# Electron-wind traction on a grain boundary

**Premises and conventions.** The metal is a degenerate gas of free electrons with charge $-e$ ($e>0$), mass $m$, density $n$ and kinetic energy $\varepsilon=p^2/2m$, on a rigid uniform background of charge density $+ne$. With both spins counted,

$$p_F=mv_F=\hbar(3\pi^2n)^{1/3},\qquad E_F=\tfrac12p_Fv_F .$$

Transport obeys the semiclassical Boltzmann equation in the steady state, to first order in the current, and energy integrals are evaluated at the Fermi surface. Inside a grain, scattering is elastic and isotropic, with relaxation time $\tau$ and mean free path $\ell=v_F\tau$.

The grain boundary is an uncharged sheet at $x=0$ between two grains with the same $n$ and $\ell$. The electrostatic potential $\phi$ is continuous across it. The direction cosine of an electron is $u=v_x/v_F$, and the average over directions is $\langle h\rangle=\frac12\int_{-1}^{1}h\,du$. An electron that reaches the sheet from either side is reflected specularly with probability $R(|u|)$ or transmitted undeflected with probability $T=1-R$.

Currents and forces are components along $+x$ unless they are written as vectors. The conventional current density is $J$, and the electron flux is $j=-J/e$. The **wind traction** $t$ is the momentum that the electrons give to the sheet per unit area and time.

## Problem 1. Fluxes of electrons and of momentum

Write the distribution as $f=f_0\big(\varepsilon-e\phi(x)-\chi(x,u)\big)$, where $f_0$ is the equilibrium Fermi function and $\chi$ is a direction-dependent shift of the electrochemical potential.

(a) Find the linearised equation for $\chi$.

(b) Express the electron flux and the change in the flux of $x$-momentum through $\chi$.

**Solution.**

(a) The force on an electron is $e\,d\phi/dx$, so the Boltzmann equation reads

$$v_x\frac{\partial f}{\partial x}+e\frac{d\phi}{dx}\frac{\partial f}{\partial p_x}=-\frac{f-\langle f\rangle}{\tau}.$$

To first order, $\partial f/\partial x=-f_0'\,(e\,d\phi/dx+\partial\chi/\partial x)$. The second term already contains the small field, so $\partial f/\partial p_x=f_0'v_x$ is used there. The two terms in $d\phi/dx$ cancel. On the right, $f-\langle f\rangle=-f_0'\,(\chi-\langle\chi\rangle)$. Division by $-f_0'/\tau$ gives

$$\ell u\,\frac{\partial\chi}{\partial x}=\mu-\chi,\qquad \mu(x)\equiv\langle\chi\rangle . \tag{1}$$

Here $\mu$ is the local electrochemical potential, measured from its equilibrium value.

(b) The change in occupation is $-f_0'\,(\chi+e\phi)$. Since $n\propto E_F^{3/2}$, the density of states per unit volume at the Fermi energy is

$$D_F=\frac{3n}{2E_F}=\frac{3n}{p_Fv_F}.$$

The change in electron density is $D_F(\mu+e\phi)$, so a neutral region has $\mu=-e\phi$.

Weighting the change in occupation with the velocity $v_Fu$ gives the electron flux. The potential drops out because $\langle u\rangle=0$:

$$j=\frac{3n}{p_F}\langle u\chi\rangle . \tag{2}$$

Weighting it with $p_xv_x=p_Fv_Fu^2$ gives the change $\delta P$ in the momentum flux. With $\langle u^2\rangle=\frac13$,

$$\delta P=\Pi+ne\phi,\qquad \Pi\equiv3n\langle u^2\chi\rangle . \tag{3}$$

## Problem 2. The wind inside a uniform grain

Solve Eq. (1) for a uniform current in a neutral grain. Find the resistivity $\rho$, the quantity $\Pi$, and the force per unit volume that bulk scattering passes to the lattice.

**Solution.** Take, with constants $\mu_0$ and $c$,

$$\chi=\mu_0+c\left(u-\frac{x}{\ell}\right). \tag{4}$$

Then $\mu=\mu_0-cx/\ell$, and both sides of Eq. (1) equal $-cu$. Equation (2) fixes the constant $c$:

$$j=\frac{nc}{p_F},\qquad c=\frac{p_Fj}{n}=-\frac{p_FJ}{ne}. \tag{5}$$

Neutrality gives the field $E=-d\phi/dx=e^{-1}\,d\mu/dx=-c/(e\ell)$. Hence $E=\rho J$ with

$$\rho=\frac{p_F}{ne^2\ell},\qquad \frac{d\mu}{dx}=e\rho J . \tag{6}$$

The term $cu$ contributes nothing to $\Pi$, because $\langle u^3\rangle=0$. In a uniform grain, therefore,

$$\Pi=n\mu . \tag{7}$$

The electrons carry the momentum density $mj$, and bulk scattering removes it at the rate $1/\tau$. The lattice receives the force per unit volume

$$\frac{mj}{\tau}=\frac{p_Fj}{\ell}=-ne\rho J . \tag{8}$$

This force points along the electron flow.

## Problem 3. Momentum delivered by reflection

For $0<u\le1$, let $a(u)=\chi(0^-,u)$ describe the electrons that arrive from the left and $b(u)=\chi(0^+,-u)$ those that arrive from the right.

(a) Show that $j$ is continuous across the sheet.

(b) Find $t$ by counting reflections, and show that it equals the drop of $\Pi$ across the sheet.

**Solution.**

(a) Each outgoing state is fed by one reflected and one transmitted state of the same energy. Since $\phi$ is continuous and $R+T=1$,

$$\chi(0^-,-u)=Ra+Tb,\qquad \chi(0^+,u)=Ta+Rb . \tag{9}$$

On the left, the value of $\chi$ for right-moving electrons exceeds that for left-moving electrons by $a-(Ra+Tb)=T(a-b)$. On the right, the difference is $(Ta+Rb)-b=T(a-b)$ as well. Equation (2) then gives the same flux on both sides:

$$j=\frac{3n}{2p_F}\int_0^1u\,T\,(a-b)\,du . \tag{10}$$

(b) In equilibrium the impacts from the two sides balance. The excess flux that arrives from the left in the interval $du$ is $(3n/2p_F)\,u\,(a+e\phi)\,du$. A fraction $R$ of it is reflected, and each reflected electron gives the sheet the momentum $2p_Fu$. A transmitted electron keeps its momentum. Electrons from the right contribute in the same way, with $b$ in place of $a$ and with the opposite sign. The terms in $\phi$ cancel in the sum:

$$t=3n\int_0^1u^2R\,(a-b)\,du . \tag{11}$$

For comparison, Eqs. (3) and (9) give

$$\Pi(0^-)=\frac{3n}{2}\int_0^1u^2\,(a+Ra+Tb)\,du,$$

$$\Pi(0^+)=\frac{3n}{2}\int_0^1u^2\,(b+Ta+Rb)\,du .$$

The two brackets differ by $(1+R-T)(a-b)=2R(a-b)$. Their difference thus reproduces Eq. (11):

$$t=\Pi(0^-)-\Pi(0^+). \tag{12}$$

## Problem 4. Traction and specific resistance

The grains are now semi-infinite. Far from the sheet they are neutral and $\chi$ tends to the form (4), so that $\mu\to\mu_L+e\rho Jx$ on the left and $\mu\to\mu_R+e\rho Jx$ on the right. The potentials extrapolated to $x=0$ are $\phi_L=-\mu_L/e$ and $\phi_R=-\mu_R/e$. The specific resistance $g$ of the boundary, with the unit of resistance times area, is defined by

$$\phi_L-\phi_R=gJ,\qquad\text{that is,}\qquad \Delta\mu\equiv\mu_L-\mu_R=-egJ . \tag{13}$$

(a) Express $t$ through $g$ without solving for $\chi$ near the sheet.

(b) Find the extra electrostatic force on the positive background that the boundary causes.

**Solution.**

(a) Averaging Eq. (1) over directions gives $d\langle u\chi\rangle/dx=0$. Together with Problem 3(a), this makes $j$ the same at every $x$. Multiplying Eq. (1) by $u$ before averaging gives

$$\ell\,\frac{d\langle u^2\chi\rangle}{dx}=-\langle u\chi\rangle .$$

With Eqs. (2), (3) and (6) this becomes

$$\frac{d\Pi}{dx}=-\frac{p_Fj}{\ell}=ne\rho J\qquad(x\ne0). \tag{14}$$

The slope is constant, so $\Pi$ is a straight line in each grain right up to the sheet, whatever the angular form of $\chi$ there. Far from the sheet Eq. (7) holds, and it fixes the two lines:

$$\Pi=n(\mu_L+e\rho Jx)\quad(x<0),\qquad \Pi=n(\mu_R+e\rho Jx)\quad(x>0).$$

Inserting their values at $x=0$ into Eq. (12) gives $t=n\,\Delta\mu$. By Eq. (13),

$$\boxed{\,t=-ne\,g\,J\,} \tag{15}$$

The traction has the magnitude $neg|J|$ and points along the electron flow, against the conventional current. The form of $R(u)$ was not used, so two reflection laws with the same $g$ give the same traction at the same $n$ and $J$.

(b) The field exerts the force $neE$ per unit volume on the background. Its excess over the bulk value, summed across the boundary region, is

$$ne\int_{-\infty}^{\infty}(E-\rho J)\,dx=-ne\,\big[\phi+\rho Jx\big]_{-\infty}^{\infty}=ne(\phi_L-\phi_R)=+negJ .$$

This force per unit area cancels $t$ in the total force on the metal. The two forces act at different places: $t$ acts on the sheet, and the electrostatic excess acts on the background wherever $E$ differs from $\rho J$. The forces on atoms in Problems 7 and 8 are wind forces and do not include the electrostatic part.

## Problem 5. A boundary that can be solved in closed form

Take the model reflection law

$$R(u)=\frac{\kappa}{u+\kappa},\qquad T(u)=\frac{u}{u+\kappa},\qquad\kappa>0 . \tag{16}$$

(a) Show that a function of the form (4) in each grain solves the problem, and find $g$.

(b) Compute $t$ from the reflection count (11) and compare it with Eq. (15).

(c) Find the fraction of $t$ that comes from the step $\Delta\mu$ in the incoming distributions.

**Solution.**

(a) Put $\chi=\mu_L+c(u-x/\ell)$ for $x<0$ and $\chi=\mu_R+c(u-x/\ell)$ for $x>0$. Equation (1) holds in both grains. The incoming distributions are $a=\mu_L+cu$ and $b=\mu_R-cu$, so

$$a-b=\Delta\mu+2cu .$$

The outgoing distributions are $\mu_L-cu$ on the left and $\mu_R+cu$ on the right. Both conditions (9) reduce to

$$2cu=T\,(\Delta\mu+2cu).$$

With the law (16) this reads $2c(u+\kappa)=\Delta\mu+2cu$, which holds for every $u$ if $\Delta\mu=2\kappa c$. Equations (5), (6) and (13) then give

$$g=\frac{2\kappa\,p_F}{ne^2}=2\kappa\,\rho\ell . \tag{17}$$

(b) Now $a-b=2c(u+\kappa)$, so $R\,(a-b)=2\kappa c$ for every direction. Equation (11) gives

$$t=6n\kappa c\int_0^1u^2\,du=2\kappa nc=2\kappa\,p_Fj . \tag{18}$$

Equation (15) with the resistance (17) gives $t=-2\kappa p_FJ/e=2\kappa p_Fj$, in agreement. The sheet receives the momentum $2\kappa p_F$ for each electron of the net flux. At fixed $J$, this traction is independent of $\ell$.

(c) The difference $a-b$ consists of the drift term $2cu$ and the step $\Delta\mu$. The step contributes $3n\,\Delta\mu\int_0^1u^2R\,du$ to Eq. (11). Dividing by $t=n\,\Delta\mu$ and using $u^2/(u+\kappa)=u-\kappa+\kappa^2/(u+\kappa)$ gives the fraction

$$s=3\int_0^1\frac{\kappa u^2}{u+\kappa}\,du=3\kappa\left[\frac12-\kappa+\kappa^2\ln\left(1+\frac1\kappa\right)\right]. \tag{19}$$

It tends to 0 for $\kappa\to0$ and to 1 for $\kappa\to\infty$. In the first limit the traction comes from the drift of the incoming electrons. In the second it comes from the step in electrochemical potential that drives the current through the sheet.

The fraction of the traction supplied by the step, $s$, and that supplied by the drift, $1-s$, are plotted against $\kappa$, the only parameter on which they depend. The two are equal at $\kappa$ = 0.72. The drift dominates at a more transparent boundary, and the step at a more strongly reflecting one.

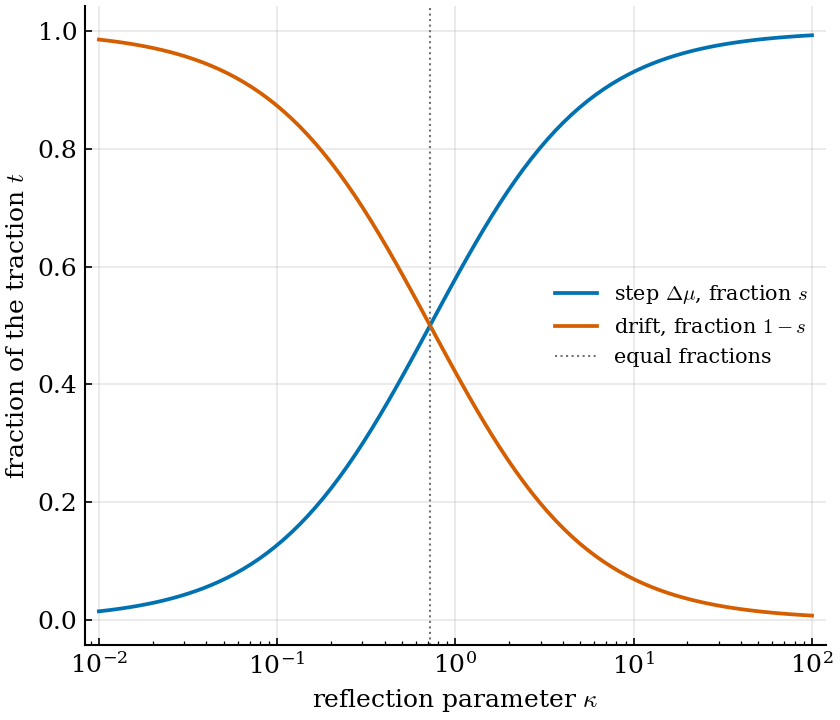

## Problem 6. Columnar grains

Use the reflection law (16).

(a) Parallel boundaries normal to the current follow each other at the spacing $d$. Find the mean resistivity and the share of the total wind force that the boundaries receive.

(b) A single plane boundary has the unit normal $\hat{\boldsymbol\nu}$, which makes the angle $\theta$ with a uniform current density $\mathbf J$. Find the traction vector.

**Solution.**

(a) Take the form (4) in every grain, with the same $c$ and with a drop $2\kappa c$ in $\mu$ at every sheet. By Problem 5(a), this satisfies Eqs. (1) and (9) for any $d$. Each boundary therefore has the resistance (17) and carries the traction (18). The voltage per period is $(\rho d+g)J$, so the mean resistivity is

$$\bar\rho=\rho+\frac gd . \tag{20}$$

By Eqs. (8) and (15), the mean wind force per unit volume is $-ne\rho J+t/d=-ne\bar\rho J$. The boundaries receive the share

$$w=\frac{g}{g+\rho d}, \tag{21}$$

which equals their share of the resistance.

(b) Choose $x$ along $\hat{\boldsymbol\nu}$ and $y$ along the tangential part of $\mathbf J$, and let $u_y=v_y/v_F$. The left side of Eq. (1) becomes $\ell(u\,\partial_x+u_y\,\partial_y)\chi$, and the average runs over the whole sphere of directions. The equation is linear, so the tangential current adds the term

$$c_y\left(u_y-\frac y\ell\right),\qquad c_y=-\frac{p_FJ_y}{ne},$$

to $\chi$ in both grains. Specular reflection and undeflected transmission both conserve $u_y$. The added term thus satisfies Eq. (9) by itself and cancels in $a-b$. Both processes also conserve $p_y$, so the sheet receives no tangential momentum. The normal component of the current gives

$$\mathbf t=-neg\,(\mathbf J\cdot\hat{\boldsymbol\nu})\,\hat{\boldsymbol\nu},\qquad|\mathbf t|=neg\,|\mathbf J|\,|\cos\theta| . \tag{22}$$

## Problem 7. Mean force on a boundary atom

The traction is shared by $N_b$ participating atoms per unit area. The metal has the atomic density $n_a$ and $z$ free electrons per atom, so $n=zn_a$. Define the participating width $\delta$ by $N_b=n_a\delta$.

Find the mean force that boundary scattering exerts on a participating atom when the current is normal to the boundary. Express it as a wind valence $Z_b$, defined by $F_b=Z_be\rho J$ with the bulk field $\rho J$ as reference, and compare it with the wind valence inside a grain.

**Solution.** The forces on the $N_bA$ participating atoms in an area $A$ add up to $tA$. However the total is distributed among them, their mean is

$$\boxed{\,F_b=\frac{t}{N_b}=-\frac{ne\,gJ}{N_b}=-\frac{ze\,gJ}{\delta}\,} \tag{23}$$

The wind valence follows by division by $e\rho J$:

$$Z_b=-\frac{zg}{\rho\delta}. \tag{24}$$

Inside a grain, the force density (8) is shared by $n_a$ atoms per unit volume. The mean force there is $F_0=-ze\rho J$, and the wind valence is $Z_0=-z$. Hence

$$\frac{F_b}{F_0}=\frac{g}{\rho\delta}=\frac{2\kappa\ell}{\delta}, \tag{25}$$

where the last form holds for the law (16). The mean force from boundary scattering exceeds that from bulk scattering when $g/\delta>\rho$.

For the law (16) at fixed $J$, a change in $\ell$ leaves $F_b$ unchanged. The valence $Z_b$ is nevertheless proportional to $\ell$, because its reference field $\rho J$ is proportional to $1/\ell$.

## Problem 8. A columnar grain boundary in a model Ru line

A Ru line of width 20 nm and height 40 nm carries the current density $J$ = 10⁷ A/cm² along $+x$. Its grains are columnar, and each boundary spans the cross-section normal to the current. Represent the line by the free-electron model with the reflection law (16) and with specular outer surfaces. The following parameters are assumed, so the results belong to this model and are not material data of Ru.

| Assumed parameter | Value |
|---|---|
| Atomic density $n_a$ | 70 nm⁻³ |
| Free electrons per atom $z$ | 1 |
| Bulk mean free path $\ell$ | 10 nm |
| Reflection parameter $\kappa$ | 0.6 |
| Boundary spacing $d$ | 20 nm |
| Participating width $\delta$ | 0.5 nm |

(a) Find $\rho$, $g$, $\bar\rho$ and the voltage step at one boundary.

(b) Find the traction and the total wind force on one boundary. Find also the traction on a single boundary turned by $\theta=\pi/4$ about the column axis.

(c) Find the mean wind force on a participating atom and its wind valence.

**Solution.** The outer surfaces are parallel to the current, so specular reflection at them conserves the velocity component along the line. The solutions of Problems 5 and 6 therefore satisfy the surface conditions and apply to the line.

(a) The electron density is $n=zn_a$ = 7.00 × 10²⁸ m⁻³. It gives $p_F$ = 1.34 × 10⁻²⁴ kg m/s and $E_F$ = 6.19 eV. Equations (6), (17) and (20) yield:

- the bulk resistivity $\rho$ = 7.48 × 10⁻⁸ Ω m;
- the specific resistance $g=2\kappa\rho\ell$ = 8.98 × 10⁻¹⁶ Ω m²;
- the mean resistivity $\bar\rho$ = 1.20 × 10⁻⁷ Ω m.

The voltage step is $gJ$ = 0.0898 mV. The relative size of the perturbation at the boundary is $|\Delta\mu|/E_F$ = 1.4 × 10⁻⁵.

(b) Equation (15) gives

$|t|=negJ$ = 1.01 MPa,

directed along $-x$, with the electron flow. The reflection count (18) gives the same value from the electron flux $|j|$ = 6.24 × 10²⁹ m⁻² s⁻¹. By Eq. (19), the step in electrochemical potential supplies the fraction $s$ = 0.456 of this traction, and the drift supplies the rest.

Multiplication by the cross-section gives a wind force of magnitude 8.06 × 10⁻¹⁰ N on one boundary. By Eq. (21), the boundaries receive the share $w$ = 0.375 of the total wind force on the line.

For the turned boundary, Eq. (22) gives a traction of magnitude 0.712 MPa along its normal.

(c) The areal density of participating atoms is $N_b=n_a\delta$ = 35 nm⁻². Inside a grain, the mean wind force has the magnitude $|F_0|=ze\rho J$ = 1.20 × 10⁻¹⁵ N per atom. At a boundary normal to the current, Eq. (23) gives

$|F_b|=negJ/N_b$ = 2.88 × 10⁻¹⁴ N = 1.80 × 10⁻⁴ eV/nm.

In the model line, boundary scattering thus pushes a participating atom along the electron flow with a mean force 24 times that inside a grain, which corresponds to the wind valence $Z_b$ = −24.